# Angular redundancy at tetrahedral and planar centres

## 1. Premises and conventions

I consider a central atom at $\mathbf x_0$ bonded to $n$ ligands at $\mathbf x_1,\dots,\mathbf x_n$ in three-dimensional space, with $n=3$ or $n=4$. The bond lengths, bond directions and bond angles are defined by

$$
r_i=|\mathbf x_i-\mathbf x_0|,\qquad \mathbf e_i=\frac{\mathbf x_i-\mathbf x_0}{r_i},\qquad c_{ij}=\cos\theta_{ij}=\mathbf e_i\cdot\mathbf e_j .
$$

I assume that every $r_i$ is positive and that every $\theta_{ij}$ with $i\ne j$ lies strictly between $0$ and $\pi$. The angles are then differentiable functions of the positions, and $s_{ij}=\sin\theta_{ij}$ is positive. Angles in formulas are in radians. I call a first-order change $d\theta_{ij}$ a bend, and for four bonds I order the six pairs as 12, 13, 14, 23, 24, 34. The symbol $I$ denotes a unit matrix and $J$ a square matrix filled with ones, each of the size that the context requires.

A Cartesian displacement changes a bond direction by

$$
d\mathbf e_i=\frac{1}{r_i}\left(I-\mathbf e_i\mathbf e_i^{\mathsf T}\right)(d\mathbf x_i-d\mathbf x_0).
$$

This vector is perpendicular to $\mathbf e_i$, and any vector perpendicular to $\mathbf e_i$ can be produced by moving ligand $i$. The number of independent bends is therefore the same whether I count it over Cartesian displacements or over the $2n$-dimensional space of tangential displacements $d\mathbf e_i$. I work in the latter, with the squared norm $\sum_i|d\mathbf e_i|^2$. The eigenvalues below refer to this norm; the ranks do not depend on it.

## 2. How many bends are independent

Differentiating $\cos\theta_{ij}=\mathbf e_i\cdot\mathbf e_j$ gives $-s_{ij}\,d\theta_{ij}=\mathbf e_j\cdot d\mathbf e_i+\mathbf e_i\cdot d\mathbf e_j$. Since $\mathbf e_i\cdot d\mathbf e_i=0$, I may replace $\mathbf e_j$ in the first term by its part perpendicular to $\mathbf e_i$, and likewise in the second term:

$$
d\theta_{ij}=-\mathbf t_{ij}\cdot d\mathbf e_i-\mathbf t_{ji}\cdot d\mathbf e_j,\qquad
\mathbf t_{ij}=\frac{\mathbf e_j-c_{ij}\mathbf e_i}{s_{ij}} . \tag{1}
$$

The vector $\mathbf t_{ij}$ has unit length and lies in the plane of the two bonds. Equation (1) defines the bend matrix $B$, with one row for each angle. The symmetric matrix $M=BB^{\mathsf T}$ has the same rank as $B$. Its entries are scalar products of rows, so for distinct indices $i,j,k,l$

$$
M_{ij,ij}=2,\qquad
M_{ij,ik}=\mathbf t_{ij}\cdot\mathbf t_{ik}=\frac{c_{jk}-c_{ij}c_{ik}}{s_{ij}s_{ik}},\qquad
M_{ij,kl}=0 . \tag{2}
$$

Suppose that the bonds span space, and number them so that $\mathbf e_1,\mathbf e_2,\mathbf e_3$ are independent. Take a displacement for which all bends vanish, and define a matrix $\Omega$ by $d\mathbf e_i=\Omega\mathbf e_i$ for $i=1,2,3$. All scalar products among these three vectors are stationary, so $\mathbf e_i^{\mathsf T}(\Omega+\Omega^{\mathsf T})\mathbf e_j=0$ on a basis, and $\Omega$ is antisymmetric. If there is a fourth bond, the stationarity of $\mathbf e_4\cdot\mathbf e_j$ gives $(d\mathbf e_4-\Omega\mathbf e_4)\cdot\mathbf e_j=0$ for $j=1,2,3$, and hence $d\mathbf e_4=\Omega\mathbf e_4$.

The displacement is thus a rigid rotation. Conversely, a rigid rotation changes no angle. The kernel of $B$ has dimension three, and

$$
\operatorname{rank}B=2n-3\qquad\text{when the bonds span space.} \tag{3}
$$

Four such bonds have six angles but five independent bends, so one relation connects the bends. Three such bonds have three angles and three independent bends. Three coplanar bonds violate the premise of (3), and I treat them separately in Section 6.

## 3. The relation among the six angles

I collect four bond directions as the columns of a $3\times4$ matrix $U$. Their Gram matrix $G=U^{\mathsf T}U$ has rank at most three, because $U$ has three rows. Therefore

$$
\det G=\begin{vmatrix}
1&c_{12}&c_{13}&c_{14}\\
c_{12}&1&c_{23}&c_{24}\\
c_{13}&c_{23}&1&c_{34}\\
c_{14}&c_{24}&c_{34}&1
\end{vmatrix}=0 . \tag{4}
$$

No symmetry and no smallness of a distortion enters (4), and the bond lengths do not appear in it.

To differentiate (4) I need the cofactors of $G$. Let $U_{(i)}$ be the $3\times3$ matrix left when column $i$ is deleted from $U$, and define the signed triple products

$$
w_i=(-1)^i\det U_{(i)} .
$$

Deleting row $i$ and column $j$ from $G$ leaves $U_{(i)}^{\mathsf T}U_{(j)}$. By the product rule for determinants, the cofactor is

$$
(-1)^{i+j}\det U_{(i)}\det U_{(j)}=w_iw_j .
$$

Jacobi's formula states that the differential of a determinant is the sum of the cofactors times the differentials of the entries, whether or not the matrix is singular. The diagonal of $G$ is constant, each off-diagonal entry occurs twice, and $dc_{ij}=-s_{ij}\,d\theta_{ij}$. Since $\det G$ stays zero along any motion of the atoms,

$$
d(\det G)=-2\sum_{i<j}w_iw_j\,s_{ij}\,d\theta_{ij}=0 . \tag{5}
$$

I still have to show that (5) is not an empty statement. Adding a copy of any row of $U$ on top of $U$ gives a $4\times4$ matrix with two equal rows, and expanding its vanishing determinant along the added row gives $\sum_iw_i\mathbf e_i=0$. If the bonds span space, some $w_i$ is nonzero. A single nonzero term cannot sum to zero, so at least two are nonzero, and (5) has a nonzero coefficient. By (3) there is room for one relation, so every linear relation among the six bends is a multiple of (5).

## 4. The regular tetrahedron

For a centre with the symmetry $T_d$ of the regular tetrahedron I choose

$$
\mathbf e_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf e_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf e_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf e_4=\frac{(-1,-1,1)}{\sqrt3}. \tag{6}
$$

All six angles equal $\theta_0$, with $\cos\theta_0=-1/3$ and $\sin\theta_0=2\sqrt2/3$. All four triple products equal $w_i=4/(3\sqrt3)$. Each coefficient in (5) is then $-2\cdot\frac{16}{27}\cdot\frac{2\sqrt2}{3}=-\frac{64\sqrt2}{81}$, and dividing by this common factor leaves

$$
d\theta_{12}+d\theta_{13}+d\theta_{14}+d\theta_{23}+d\theta_{24}+d\theta_{34}=0 . \tag{7}
$$

The spectrum of $M$ describes the five bends that remain. For two angles that share a bond, (2) gives $(-\frac13-\frac19)/\frac89=-\frac12$. Let $O$ be the matrix that exchanges each angle with its opposite, the angle with which it shares no bond. Then $C=J-I-O$ has a one for each pair of angles that share a bond and zeros elsewhere, and

$$
M=2I-\tfrac12C .
$$

The matrices $J$ and $O$ commute, and their common eigenspaces split the six-dimensional space of angle changes into three orthogonal parts, which I label A, T and E.

| Part | Angle changes | Dimension | $J$ | $O$ | $C$ | $M$ |
|---|---|---|---|---|---|---|
| A | all six equal | 1 | 6 | 1 | 4 | 0 |
| T | opposite angles change oppositely | 3 | 0 | −1 | 0 | 2 |
| E | opposite angles change equally, zero sum | 2 | 0 | 1 | −2 | 3 |

The single zero eigenvalue belongs to the uniform opening of all six angles, in agreement with (7). The range of $B$ is the sum of T and E, and the orthogonal projector onto it is

$$
P=I-\tfrac16J . \tag{8}
$$

If an optimiser requests six angle changes $q$, the least-squares solution of the linear equations (1) delivers $Pq$, which is $q$ with its mean subtracted. A request to open one angle by $\varepsilon$ and to leave the others fixed thus opens that angle by $5\varepsilon/6$ and closes each of the other five by $\varepsilon/6$. Likewise, constraints that freeze five angles freeze the sixth to first order, and a sixth constraint makes the set of constraint gradients linearly dependent.

## 5. The angle sum at second order

For a finite distortion I write $\theta_{ij}=\theta_0+\delta_{ij}$, collect the changes in a vector $\delta$, and set $\Sigma=\sum_{i<j}\delta_{ij}$. I obtain the leading term of $\Sigma$ by evaluating the squared length of $\mathbf m=\sum_i\mathbf e_i$ in two ways.

The first way uses $|\mathbf m|^2=4+2\sum_{i<j}c_{ij}$ and the Taylor expansion

$$
c_{ij}=-\frac13-\frac{2\sqrt2}{3}\delta_{ij}+\frac16\delta_{ij}^2+\mathcal O(|\delta|^3).
$$

The constant terms cancel, leaving

$$
|\mathbf m|^2=-\frac{4\sqrt2}{3}\,\Sigma+\frac13|\delta|^2+\mathcal O(|\delta|^3). \tag{9}
$$

The second way uses the projections of $\mathbf m$ on the bonds,

$$
\mathbf m\cdot\mathbf e_i=1+\sum_{j\ne i}c_{ij}=-\frac{2\sqrt2}{3}D_i+\mathcal O(|\delta|^2),\qquad D_i=\sum_{j\ne i}\delta_{ij}.
$$

At $T_d$ the Gram matrix is $\frac43I-\frac13J$, with eigenvalues $\frac43,\frac43,\frac43,0$. The $3\times3$ matrix $UU^{\mathsf T}$ has the same nonzero eigenvalues as $G$, so near $T_d$ it equals $\frac43I+\mathcal O(|\delta|)$. Because $\sum_i(\mathbf m\cdot\mathbf e_i)^2=\mathbf m^{\mathsf T}UU^{\mathsf T}\mathbf m$, I find

$$
|\mathbf m|^2=\frac34\cdot\frac89\sum_iD_i^2+\mathcal O(|\delta|^3)=\frac23\sum_iD_i^2+\mathcal O(|\delta|^3). \tag{10}
$$

In $\sum_iD_i^2$ each square $\delta_{ij}^2$ appears twice, once for each of its bonds, and each product of two angles that share a bond appears with a factor of two. With $\delta_A,\delta_T,\delta_E$ the projections of $\delta$ on the three parts, the table gives

$$
\sum_iD_i^2=\delta^{\mathsf T}(2I+C)\,\delta=6|\delta_A|^2+2|\delta_T|^2 .
$$

Equating (9) and (10) shows that $\Sigma$ is of second order, so $|\delta_A|^2=\Sigma^2/6$ is of fourth order and joins the remainder. What is left is $\frac{4\sqrt2}{3}\Sigma=\frac13\left(|\delta_E|^2+|\delta_T|^2\right)-\frac43|\delta_T|^2$ up to third-order terms, that is,

$$
\Sigma=\frac{|\delta_E|^2-3|\delta_T|^2}{4\sqrt2}+\mathcal O(|\delta|^3). \tag{11}
$$

The two norms follow from the six changes as

$$
|\delta_T|^2=\tfrac12\left[(\delta_{12}-\delta_{34})^2+(\delta_{13}-\delta_{24})^2+(\delta_{14}-\delta_{23})^2\right],\qquad
|\delta_E|^2=|\delta|^2-|\delta_T|^2-\tfrac16\Sigma^2 .
$$

A small distortion of type E raises the angle sum, and one of type T lowers it.

By (3), the realisable angle sets near $T_d$ form a five-dimensional surface. By (7), its unit normal at $T_d$ is $(1,1,1,1,1,1)/\sqrt6$. A projected step $Pq$ lies in the tangent plane, and its distance from the surface is $|\Sigma|/\sqrt6$ to leading order, with $\Sigma$ evaluated from (11) for that step. 

## 6. Three bonds and the approach to planarity

I now take a symmetric centre $\mathrm{AB}_3$ with three bonds of equal length $r$. The ligands form an equilateral triangle, and the central atom stands at a signed height $h$ above its centroid, along $\hat{\mathbf z}$. With $u=h/r$ and $|u|<1$,

$$
\mathbf e_k=\left(\sqrt{1-u^2}\cos\varphi_k,\ \sqrt{1-u^2}\sin\varphi_k,\ -u\right),\qquad \varphi_k=\frac{2\pi(k-1)}{3}.
$$

The three angles share one value $\theta$, given by

$$
\cos\theta=-\tfrac12(1-u^2)+u^2=-\tfrac12+\tfrac32u^2 . \tag{12}
$$

At the argument $-1/2$ the arccosine has the value $2\pi/3$, the first derivative $-2/\sqrt3$ and the second derivative $4/(3\sqrt3)$. Inserting the increment $3u^2/2$ gives $\theta=2\pi/3-\sqrt3\,u^2+\frac{\sqrt3}{2}u^4+\mathcal O(u^6)$. The angle sum $S=3\theta$ is therefore

$$
S=2\pi-3\sqrt3\left(\frac hr\right)^2+\frac{3\sqrt3}{2}\left(\frac hr\right)^4+\mathcal O\!\left(\frac{h^6}{r^6}\right). \tag{13}
$$

There is no term linear in $h$. Moreover, (12) is even in $h$, so the angles do not tell on which side of the ligand plane the central atom lies.

For the rank I return to (2). With $c=\cos\theta$, the $3\times3$ matrix $M$ has 2 on its diagonal and $(c-c^2)/(1-c^2)=c/(1+c)$ everywhere else. The vector $(1,1,1)$ is an eigenvector, with eigenvalue $\lambda_A$, and the two directions orthogonal to it share an eigenvalue $\lambda_E$. Using (12),

$$
\lambda_A=2+\frac{2c}{1+c}=\frac{12u^2}{1+3u^2},\qquad
\lambda_E=2-\frac{c}{1+c}=\frac{3(1+u^2)}{1+3u^2}. \tag{14}
$$

For $u\ne0$ the rank is three, as (3) requires. At $u=0$ the eigenvalues are $0,3,3$: the three bends have rank two and obey $d\theta_{12}+d\theta_{13}+d\theta_{23}=0$.

The kernel of $B$ then has dimension $6-2=4$, one more than the rigid rotations supply. To identify the extra vector I note that at planarity every $\mathbf t_{ij}$ lies in the plane, so by (1) any displacement $d\mathbf e_k=\zeta_k\hat{\mathbf z}$ leaves all bends zero. The patterns $\zeta_k\propto\cos\varphi_k$ and $\zeta_k\propto\sin\varphi_k$ are rigid tilts. The pattern with three equal $\zeta_k$ is not a rotation; it is the out-of-plane mode, the motion of the central atom through the ligand plane. Being perpendicular to every bond, it also leaves the bond lengths unchanged to first order. Three stretches and three bends thus span five of the six internal motions of a planar centre.

Two consequences follow for an optimisation in these coordinates. First, near planarity the conversion from angles to positions is ill conditioned. From (14), and from differentiating (12) at fixed $r$,

$$
\frac{\lambda_E}{\lambda_A}=\frac{1+u^2}{4u^2},\qquad
\frac{dh}{d\theta}=-\frac{r\sin\theta}{3u}, \tag{15}
$$

and both diverge as $u\to0$.

Second, the gradient with respect to the angles need not vanish at a planar minimum. Take a model energy $W=\frac12Kh^2$ with $K>0$, along the symmetric path at fixed $r$. Solving (12) for $u^2$ gives $W=\frac16Kr^2\left[1+2\cos(S/3)\right]$, so

$$
\frac{dW}{dS}=-\frac{Kr^2}{9}\sin\frac S3\ \longrightarrow\ -\frac{Kr^2}{6\sqrt3}\qquad(h\to0).
$$

The minimum sits at the end $S=2\pi$ of the allowed range. The Cartesian force vanishes there, while $dW/dS$ tends to a nonzero limit.

## 7. Recovering the out-of-plane mode

The missing mode requires a coordinate with a nonzero derivative in $h$ at $h=0$. The triple product provides one:

$$
V=\mathbf e_1\cdot(\mathbf e_2\times\mathbf e_3)=-\frac{3\sqrt3}{2}\,u\,(1-u^2). \tag{16}
$$

Its differential is $dV=(\mathbf e_2\times\mathbf e_3)\cdot d\mathbf e_1$ plus the two cyclic permutations. At planarity each cross product equals $\frac{\sqrt3}{2}\hat{\mathbf z}$. The new row of $B$ is therefore orthogonal to the three bend rows and has squared norm $3\cdot\frac34=\frac94$. The enlarged $M$ has eigenvalues $0,\frac94,3,3$, and its rank of three covers all the angular motions.

A fourth bond along the axis, $\mathbf e_4=\hat{\mathbf z}$, does the same job. Its three angles $\theta'=\theta_{k4}$ satisfy $\cos\theta'=-u$, so that

$$
\frac{dh}{d\theta'}=r\sqrt{1-u^2}, \tag{17}
$$

which stays finite at planarity. The four bonds span space, and the six bends keep rank five by (3). At $u=0$ the weights are $w_4=V=0$ and $w_1=w_2=w_3=-\sqrt3/2$, so (5) reduces to $d\theta_{12}+d\theta_{13}+d\theta_{23}=0$. At $u=1/3$ the same figure is the regular tetrahedron, and (5) reduces to (7). The tetrahedral and the planar sum rule are thus two cases of the differential of one determinant.

## 8. Numerical illustration: an SiO₄ tetrahedron in a quartz cell

I take the compiled lattice constants of α-quartz, $a$ = 4.9137 Å and $c$ = 5.4047 Å (Sutter 2016); from here on $c$ denotes the lattice constant. In this cell I place a model SiO₄ unit. I assume it to be regular, with the directions (6), so that $\theta_0$ = 109.47°, and with an assumed Si–O length $r$ = 1.6 Å. In the frame of (6) I put the $c$ axis along $\mathbf n=(0,\sin\psi,\cos\psi)$, with an assumed tilt $\psi$ = 15°. The results below belong to this model.

Let a trial step of a cell relaxation shorten $a$ by 0.05 Å and lengthen $c$ by 0.1 Å at fixed fractional coordinates. The strains are $\epsilon_a$ = −1.02 % across the axis and $\epsilon_c$ = 1.85 % along it, and each bond vector is multiplied by

$$
F=(1+\epsilon_a)I+(\epsilon_c-\epsilon_a)\,\mathbf n\mathbf n^{\mathsf T}.
$$

I compute the new O–Si–O angles from the normalised vectors $F\mathbf e_i$, without expanding in the strain.

| Pair | 12 | 13 | 14 | 23 | 24 | 34 |
|---|---|---|---|---|---|---|
| $\delta_{ij}$ (degrees) | 1.1611 | 0.6243 | -1.3940 | -1.3940 | 0.6243 | 0.3936 |

The six changes add up to $\Sigma$ = 0.0152°, less than a fiftieth of $|\delta_{14}|$; this is the first-order cancellation (7). The two parts of the distortion have the norms $|\delta_E|$ = 2.42° and $|\delta_T|$ = 0.543°. Converted to radians and inserted in (11), they predict a sum of 0.0154°, within five per cent of the direct value. The projected set $P\delta$ misses the surface of realisable angles by $|\Sigma|/\sqrt6$ = 0.00620° to leading order.

Three bonds of the same unstrained unit form a symmetric SiO₃ centre with $h=r/3$. I flatten it at fixed bond length to $h$ = 0.05 Å, keep the fourth oxygen on the axis, and evaluate (12), (14), (15) and (17).

| Quantity | Regular unit | Flattened unit |
|---|---|---|
| $h$ (Å) | 0.533 | 0.05 |
| $2\pi-S$ (degrees) | 31.6 | 0.2906 |
| $\lambda_A$ | 1 | 0.0117 |
| $\lambda_E/\lambda_A$ | 2.50 | 256 |
| $-dh/d\theta$ (Å per degree) | 0.0263 | 0.258 |
| $dh/d\theta'$ (Å per degree) | 0.0263 | 0.0279 |

For the flattened unit the leading term of (13), $3\sqrt3\,(h/r)^2$, gives a deficit of 0.2907°. A given small error in the common basal angle displaces the silicon atom 9.81 times as far along the axis as it does in the regular unit. For the angles to the fourth oxygen the corresponding factor is 1.06, so these angles still fix the height of the silicon atom as the three basal bends lose it.

The displacement of the silicon atom per degree of basal angle grows as $1/h$ towards planarity, while the displacement per degree of the angle to the fourth oxygen levels off at 0.0279 Å. The two curves, which cross at the regular unit with $h=r/3$, are $-dh/d\theta$ from (15) and $dh/d\theta'$ from (17), plotted against $h$ on logarithmic axes at the fixed bond length $r$ = 1.6 Å.

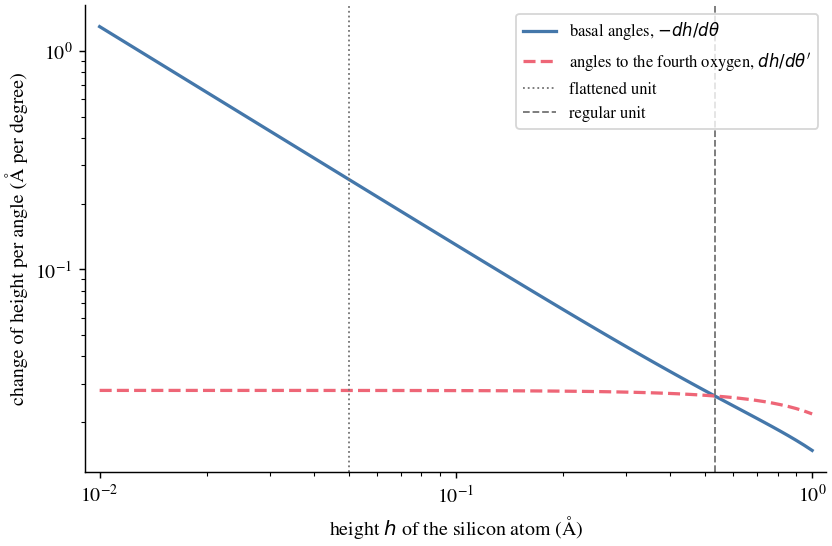

